Sisyphus cooling in lin⊥lin molasses

Two counterpropagating light waves with orthogonal linear polarisations shift the ground sublevels of an atom by amounts that vary with position. They also pump the atom from one sublevel to the other at rates that vary with the same period. We derive the friction force that results, the momentum diffusion that accompanies it, and the temperature at which the two balance.

1. Premises and conventions

An atom of mass M has a ground level with J = 1/2 and an excited level with J = 3/2, separated by the energy ħω₀. The excited population decays to the ground level at the rate Γ. The light has angular frequency ω and wave number k = 2π/λ, and the detuning δ = ω − ω₀ is negative. The waves travel along z, which is also the quantisation axis, and there is no magnetic field. The z components of the atom's velocity and momentum are v and p = Mv.

Each wave has the amplitude E₀. Its Rabi frequency is defined as Ω = dE₀/ħ, where d is the dipole matrix element between the ground sublevel m = 1/2 and the excited sublevel m′ = 3/2. The saturation parameter of one wave is

s₀ = (Ω²/2)/(δ² + Γ²/4).   (1)

We use five premises.

(a) The waves are classical plane waves, coupled to the atom in the electric dipole and rotating wave approximations. Spontaneous emission is described by a Lindblad master equation.

(b) The saturation is low, s₀ ≪ 1. Level shifts and transition rates are kept to first order in s₀.

(c) The atom is slow, k|v| ≪ Γ, and Doppler shifts are dropped from its optical response. The ratio of kv to the optical pumping rate is unrestricted.

(d) The momentum spread is large compared with ħk, and the atom is assigned a classical position and velocity. The force and the diffusion coefficient are defined on a uniform trajectory z = z₀ + vt and are averaged over a spatial period.

(e) The motion of a free atom is modelled as Brownian motion in momentum, with these averaged quantities as its drift and diffusion coefficient. All positions within a period thus receive equal weight.

2. The polarisation gradient

Write the electric field as Re[E(z) exp(−iωt)], with

E(z) = E₀[e_x exp(ikz) − i e_y exp(−ikz)].

A different relative phase of the two waves amounts to a shift of the origin of z. Introduce the circular unit vectors e₊ = −(e_x + i e_y)/√2 and e₋ = (e_x − i e_y)/√2. The components of the field along them are e₊*·E = −i√2 E₀ sin kz and e₋*·E = √2 E₀ cos kz, so that

E(z) = √2 E₀(e₋ cos kz − i e₊ sin kz).   (2)

The field is the sum of a σ⁻ standing wave and a σ⁺ standing wave, displaced by λ/4. The total intensity is uniform, while the polarisation changes from σ⁻ at z = 0 to linear at z = λ/8 and to σ⁺ at z = λ/4. We shall use the phase θ = 2kz and write ⟨…⟩_z for an average over one period of θ.

3. Light shifts and optical pumping

Call the ground sublevels g₊ and g₋, for m = ±1/2. The squared Clebsch–Gordan coefficients C² of the transitions are

m = ±1/2 ↔ m′ = ±3/2:  C² = 1,
m = ±1/2 ↔ m′ = ±1/2:  C² = 2/3,
m = ±1/2 ↔ m′ = ∓1/2:  C² = 1/3.

They are also the branching ratios for the decay of each excited sublevel. The field (2) has no π component. It couples g₊ to m′ = 3/2 and −1/2, and g₋ to m′ = −3/2 and 1/2. The two ground sublevels share no excited sublevel, so the light creates no coherence between them.

Consider one of these transitions. By (2) its local Rabi frequency Ω_a satisfies |Ω_a|² = 2Ω²C²f², where f = sin kz for σ⁺ light and f = cos kz for σ⁻ light. In the frame rotating at ω, and between spontaneous emissions, the excited and ground amplitudes obey

i dc_e/dt = −(δ + iΓ/2)c_e + (Ω_a/2)c_g,
i dc_g/dt = (Ω_a*/2)c_e.

By (b) and (c), both c_g and Ω_a change at rates small compared with |δ + iΓ/2|. After a transient that decays at the rate Γ/2, the excited amplitude therefore follows them: c_e = (Ω_a/2)c_g/(δ + iΓ/2). Inserting this in the second equation and using (1) gives

i dc_g/dt = (δ − iΓ/2)s₀C²f² c_g.   (3)

The real part of the coefficient is a light shift ħδs₀C²f². The imaginary part describes photon scattering at the rate Γs₀C²f². To first order in s₀ the contributions of the two transitions that start from a sublevel add, and the shifts of g₊ and g₋ are

U₊ = ħδs₀[sin²kz + (1/3)cos²kz],
U₋ = ħδs₀[cos²kz + (1/3)sin²kz].

With sin²kz = (1 − cos θ)/2, cos²kz = (1 + cos θ)/2 and δ = −|δ|, these become

U± = −U₀ ± (U₀/2)cos θ,   U₀ = (2/3)ħ|δ|s₀.   (4)

The two potentials have the same depth U₀, and the maxima of one lie at the minima of the other. An atom in g± feels the gradient force

−dU±/dz = ±kU₀ sin θ.   (5)

Each scattering event ends with the emission of a photon that carries the angular momentum qħ about z, with q = 0 or ±1. Amplitudes with different q do not interfere once the azimuth of the emission is integrated over. Emission therefore creates no ground-state coherence either, and the scattering separates into channels. Multiplying each excitation rate by a branching ratio, we find for an atom in g₊:

σ⁺ absorbed, q = +1 emitted, final state g₊:  rate Γs₀ sin²kz;
σ⁻ absorbed, q = −1 emitted, final state g₊:  rate (1/9)Γs₀ cos²kz;
σ⁻ absorbed, q = 0 emitted, final state g₋:  rate (2/9)Γs₀ cos²kz.

The channels of g₋ follow by reversing all angular momenta and exchanging sin kz with cos kz. The third channel is the one that changes the sublevel. The pumping rates are thus γ cos²kz from g₊ to g₋ and γ sin²kz from g₋ to g₊, where

γ = 1/τ_p = (2/9)Γs₀   (6)

defines the pumping time τ_p. The populations Π₊ and Π₋, whose sum is one, obey

dΠ₊/dt = −γΠ₊ cos²kz + γΠ₋ sin²kz = γ(sin²kz − Π₊).

For the population difference w = Π₊ − Π₋ = 2Π₊ − 1 this reads

dw/dt = −γ(w + cos θ).   (7)

The relaxation rate γ is the same at every position. For an atom at rest w tends to −cos θ, so by (4) the lower of the two sublevels is the more populated one.

4. Momentum exchanged in scattering

Besides the gradient force, the atom receives recoil kicks. A channel of rate a²(z), in which the emitted photon has the momentum ħκ along z, acts on the centre of mass through the jump operator L = a(z)exp(−iκz). The amplitude a is proportional to sin kz or cos kz and can be taken real, because a constant phase drops out of the master equation.

According to the Lindblad equation, the channel changes the mean of an observable X at the rate ⟨L†XL − (L†LX + XL†L)/2⟩. To evaluate this for X = p and X = p² we use

exp(iκz) p exp(−iκz) = p − ħκ,
aXa − (a²X + Xa²)/2 = −[a,[a,X]]/2.

The double commutators are [a,[a,p]] = 0 and [a,[a,p²]] = −2ħ²a′², where a′ = da/dz. Dipole emission patterns are even in κ, so terms linear in κ vanish on averaging over directions. For an atom at z the channel then contributes

d⟨p⟩/dt = 0,   d⟨p²⟩/dt = ħ²(a′² + ⟨κ²⟩a²).   (8)

Scattering exerts no mean force in any channel, but it spreads the momentum.

Put κ = kξ, where ξ is the cosine of the angle between the emitted photon and z. The normalised dipole patterns on −1 ≤ ξ ≤ 1 are (3/8)(1 + ξ²) for q = ±1 and (3/4)(1 − ξ²) for q = 0. They give ⟨κ²⟩ = 2k²/5 and k²/5 respectively. For the three channels of g₊,

Σa′² = k²Γs₀[cos²kz + (1/3)sin²kz],
Σ⟨κ²⟩a² = k²Γs₀[(2/5)sin²kz + (2/45 + 2/45)cos²kz].

The total is k²Γs₀(49 cos²kz + 33 sin²kz)/45. We define a diffusion coefficient D by the convention that the variance of p grows at the rate 2D. The recoil diffusion coefficients in g₊ and g₋ are then

D± = ħ²k²Γs₀(41 ± 8 cos θ)/90.   (9)

5. The friction force

By (5) and (8), the mean force at a given position is

Π₊kU₀ sin θ − Π₋kU₀ sin θ = kU₀ w sin θ.

On a uniform trajectory dθ/dt = 2kv. Introduce the reduced velocity

u = 2kv/γ = v/v_c,   v_c = γ/(2k).

Equation (7) becomes u dw/dθ + w = −cos θ. Its transient decays as exp(−γt). For the periodic solution we try w = A cos θ + B sin θ. The cosine terms give A + uB = −1 and the sine terms give B − uA = 0, whence

w = −(cos θ + u sin θ)/(1 + u²).   (10)

The term in sin θ expresses the lag of the populations behind their local steady values. It is this term that survives when the force is averaged, since ⟨sin θ cos θ⟩_z = 0 and ⟨sin²θ⟩_z = 1/2:

F = kU₀⟨w sin θ⟩_z = −(kU₀/2) u/(1 + u²).

Restoring v and inserting (4) and (6), we obtain

F(v) = −αv/(1 + v²/v_c²),   (11)

α = k²U₀/γ = 3ħk²|δ|/Γ,   kv_c = Γs₀/9.   (12)

The force opposes the motion. The friction coefficient α is independent of the intensity, because the depth U₀ is proportional to s₀ and the lag time 1/γ is inversely proportional to it. The intensity sets the range of velocities over which the friction is linear. The magnitude of F is greatest at |v| = v_c, where it equals αv_c/2 = kU₀/4, and it falls as 1/|v| for |v| ≫ v_c.

The speed |v|, in units of v_c, is varied in the logarithmic plot, which shows the magnitude of the force (11) in units of kU₀; in these units the curve is the same for every intensity and detuning. The force follows the linear friction α|v| at low speed and approaches αv_c²/|v| at high speed. The two limiting lines cross at |v| = v_c, where the full force has its maximum kU₀/4, half the value that either line gives.

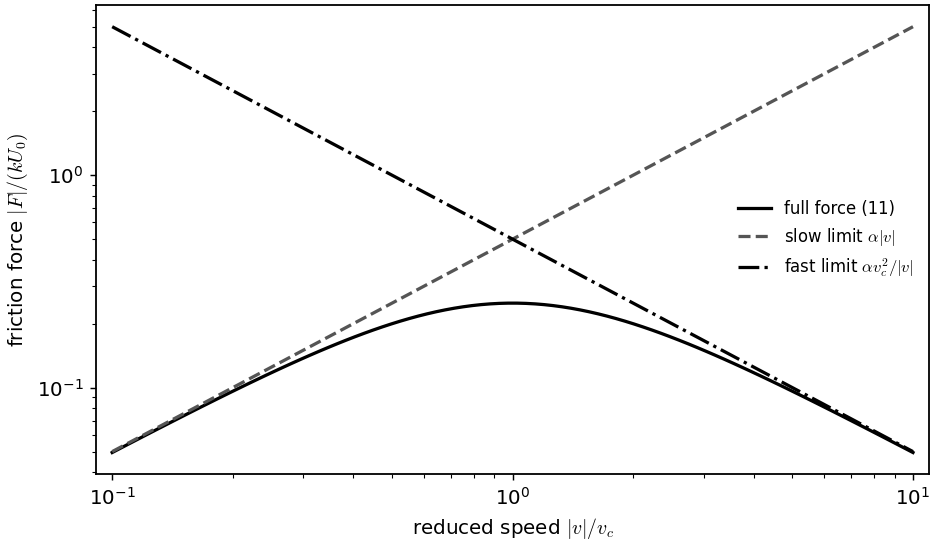

An energy balance shows the mechanism. At θ = 0 the potential U₊ has a maximum, and the pumping rate out of g₊ is greatest there, while the rate out of g₋ vanishes. At θ = π the roles are reversed. The atom is thus transferred preferentially from the top of one potential to the bottom of the other, and has to climb again. This is the Sisyphus effect.

A jump from g₊ to g₋ lowers the potential energy by U₊ − U₋ = U₀ cos θ, and the reverse jump raises it by the same amount. The net rate of jumps from g₊ to g₋ is

γΠ₊ cos²kz − γΠ₋ sin²kz = (γ/2)(w + cos θ).

With (10), the mean power given up to the scattered light is

(γU₀/2)⟨(w + cos θ)cos θ⟩_z = (γU₀/4) u²/(1 + u²).

Since αv_c² = γU₀/4, this equals −Fv as calculated from (11). The work done against the friction force is carried away in the pumping transitions.

6. Momentum diffusion

The gradient force on a single atom is kU₀η sin θ, where η(t) = ±1 labels the sublevel occupied and has the mean w(t). The force reverses at each random pumping event. The momentum is the time integral of the force, so its variance grows, over times long compared with τ_p, at twice the integral of the force covariance over positive delays. The corresponding diffusion coefficient is

D_g = k²U₀² ⟨∫₀^∞ dτ sin θ(t) sin θ(t + τ) K(t, τ)⟩_z,

where K(t, τ) is the covariance of η(t) and η(t + τ).

The jumps form a Markov process, so the mean of η(t + τ) for a given η(t) obeys (7) with the initial value η(t). Two solutions of (7) differ by a term proportional to exp(−γτ). The conditional mean is therefore

w(t + τ) + [η(t) − w(t)]exp(−γτ).

Multiplying by η(t) − w(t), averaging, and using η² = 1 gives

K(t, τ) = [1 − w²(t)]exp(−γτ).

Along the trajectory θ(t + τ) = θ + uγτ, and the integral over the delay is

∫₀^∞ dτ exp(−γτ) sin(θ + uγτ) = (sin θ + u cos θ)/[γ(1 + u²)].

With k²U₀²/γ = αU₀ we arrive at

D_g = αU₀ ⟨sin θ (sin θ + u cos θ)(1 − w²)⟩_z/(1 + u²).

Two averages are needed. The first is ⟨sin θ (sin θ + u cos θ)⟩_z = 1/2. The second follows from ⟨sin⁴θ⟩_z = 3/8 and ⟨sin²θ cos²θ⟩_z = 1/8, the terms odd in sin θ averaging to zero:

⟨sin θ (sin θ + u cos θ)(cos θ + u sin θ)²⟩_z = (1 + 5u²)/8.

Inserting w from (10) then gives

D_g = αU₀[1/(2(1 + u²)) − (1 + 5u²)/(8(1 + u²)³)]
  = αU₀(3 + 3u² + 4u⁴)/[8(1 + u²)³].   (13)

The recoil contribution is the average of (9), weighted with the populations. Since Π₊ − Π₋ = w and ⟨w cos θ⟩_z = −1/[2(1 + u²)],

D_r = ⟨Π₊D₊ + Π₋D₋⟩_z = (ħ²k²Γs₀/90)[41 − 4/(1 + u²)].   (14)

The recoil kicks have zero mean in each channel separately. They are therefore uncorrelated with the sequence of sublevels that determines the gradient force, and the two coefficients add: D(v) = D_g + D_r. At v = 0, with αU₀ = 2ħ²k²δ²s₀/Γ, the sum is

D₀ = (3/4)ħ²k²s₀δ²/Γ + (37/90)ħ²k²Γs₀.   (15)

The ratio of the recoil term to the gradient term is (74/135)Γ²/δ². At large detuning the fluctuations of the gradient force dominate the heating.

7. The temperature

We now use premise (e), under two conditions. First, the damping time M/α is long compared with the memory time τ_p of the force, so that successive momentum increments can be treated as independent:

ε = ατ_p/M ≪ 1.

Second, the distribution is narrow compared with v_c, that is ⟨u²⟩ ≪ 1, so that F = −αv and D = D₀. The momentum distribution W(p, t) then obeys the Fokker–Planck equation

∂W/∂t = (α/M) ∂(pW)/∂p + D₀ ∂²W/∂p².

Multiplying by p² and integrating by parts gives

d⟨p²⟩/dt = −(2α/M)⟨p²⟩ + 2D₀.

The mean square momentum relaxes to MD₀/α with the time constant M/(2α). In the stationary state the probability current vanishes, (α/M)pW + D₀ ∂W/∂p = 0, and hence W is proportional to exp[−αp²/(2MD₀)]. This is a Maxwell distribution with k_BT = D₀/α. From (12) and (15),

k_BT = (ħ|δ|s₀/4)[1 + (74/135)Γ²/δ²] = (3/8)U₀[1 + (74/135)Γ²/δ²].   (16)

For |δ| ≫ Γ the bracket tends to one and s₀ tends to Ω²/(2δ²), so that

k_BT ≈ (3/8)U₀ ≈ ħΩ²/(8|δ|).   (17)

In this limit the temperature is proportional to the intensity and inversely proportional to |δ|, because the diffusion coefficient D₀ ≈ 3ħ²k²Ω²/(8Γ) is proportional to the intensity and independent of the detuning, while α is proportional to |δ| and independent of the intensity. The thermal energy (17) is smaller than the depth U₀ of the potentials. The equal weighting of positions in (e) thus does not follow from the result: it remains a premise, and the coefficient 3/8 belongs to the spatially averaged model.

The other conditions can be checked against (16). Define the recoil frequency ω_r = ħk²/(2M). Equations (6) and (12) give

ε = k²U₀/(Mγ²) = 27ω_r|δ|/(Γ²s₀),
⟨u²⟩ = k_BT/(Mv_c²) = 4εk_BT/U₀.

For |δ| ≥ Γ the ratio k_BT/U₀ is less than one, so a small ε ensures a small ⟨u²⟩. It also ensures the momentum spread required by (d), since k_BT > ħ|δ|s₀/4 implies

(ħk)²/⟨p²⟩ = 2ħω_r/(k_BT) < (8/27)εΓ²/δ².

Premise (c) holds for the thermal velocity v_rms = √(k_BT/M), because kv_rms/Γ = (s₀/9)√⟨u²⟩. Within the averaged model, and for |δ| ≥ Γ, the conditions used for (16) therefore reduce to

27ω_r|δ|/Γ² ≪ s₀ ≪ 1.   (18)

8. Illustration: transverse cooling of a slow beam

Take a model atom with the mass of rubidium-87, M = 87 amu. We assign it a J = 1/2 to J = 3/2 transition with an assumed wavelength λ = 780 nm and an assumed linewidth Γ/2π = 6 MHz. The results below are those of this model atom. A beam of such atoms moves perpendicular to z at a constant 20 m/s and crosses a uniformly illuminated region 2 mm long. The light has δ = −2Γ and Ω = 1.2Γ.

The recoil frequency is ω_r/2π = 3.77 kHz. At this detuning the product εs₀ = 27ω_r|δ|/Γ² is fixed at 0.0339, so lowering either small parameter raises the other. The chosen intensity makes them comparable, with s₀ = 0.169 and ε = 0.200, and we evaluate the formulas to leading order in both.

Equations (4), (6) and (12) give

potential depth:  U₀/k_B = 65.0 μK,
pumping time:  τ_p = 0.705 μs,
friction coefficient:  α = 4.11 × 10⁻²⁰ kg/s,
damping time:  M/α = 3.52 μs,
velocity of greatest force:  v_c = 8.81 cm/s.

The temperature (16) is T = 27.7 μK, and recoil supplies the fraction 0.12 of the diffusion. The large-detuning form (17) gives ħΩ²/(8|δ|k_B) = 25.9 μK. The thermal velocity from (16) is v_rms = 5.15 cm/s, or 8.76 times the recoil velocity ħk/M, and ⟨u²⟩ = 0.34. To examine the use of constant coefficients at this value of ⟨u²⟩, we form the ratio −vD(v)/F(v) from (11), (13) and (14). It tends to k_BT as v → 0 and equals 0.90 k_BT at v = v_rms.

Finally, consider an atom that enters with the transverse velocity v_i = 0.25 m/s, for which kv_i/Γ = 0.053. With the diffusion left out, its velocity obeys M dv/dt = F(v). Separating the variables in (11), we find that the time needed to reach a velocity v_f is

t = (M/α)[ln(v_i/v_f) + (v_i² − v_f²)/(2v_c²)].

For v_f = v_rms this is 19.1 μs, during which the atom advances 0.383 mm. The transit time is 100 μs. The time that remains is more than ten times the relaxation time M/(2α) = 1.76 μs, so the transverse distribution of the model reaches its stationary form within the illuminated region. In projection on the plane spanned by the beam axis and z, atoms that enter at 12.5 mrad to the beam axis leave with a root-mean-square projected angle of 2.57 mrad.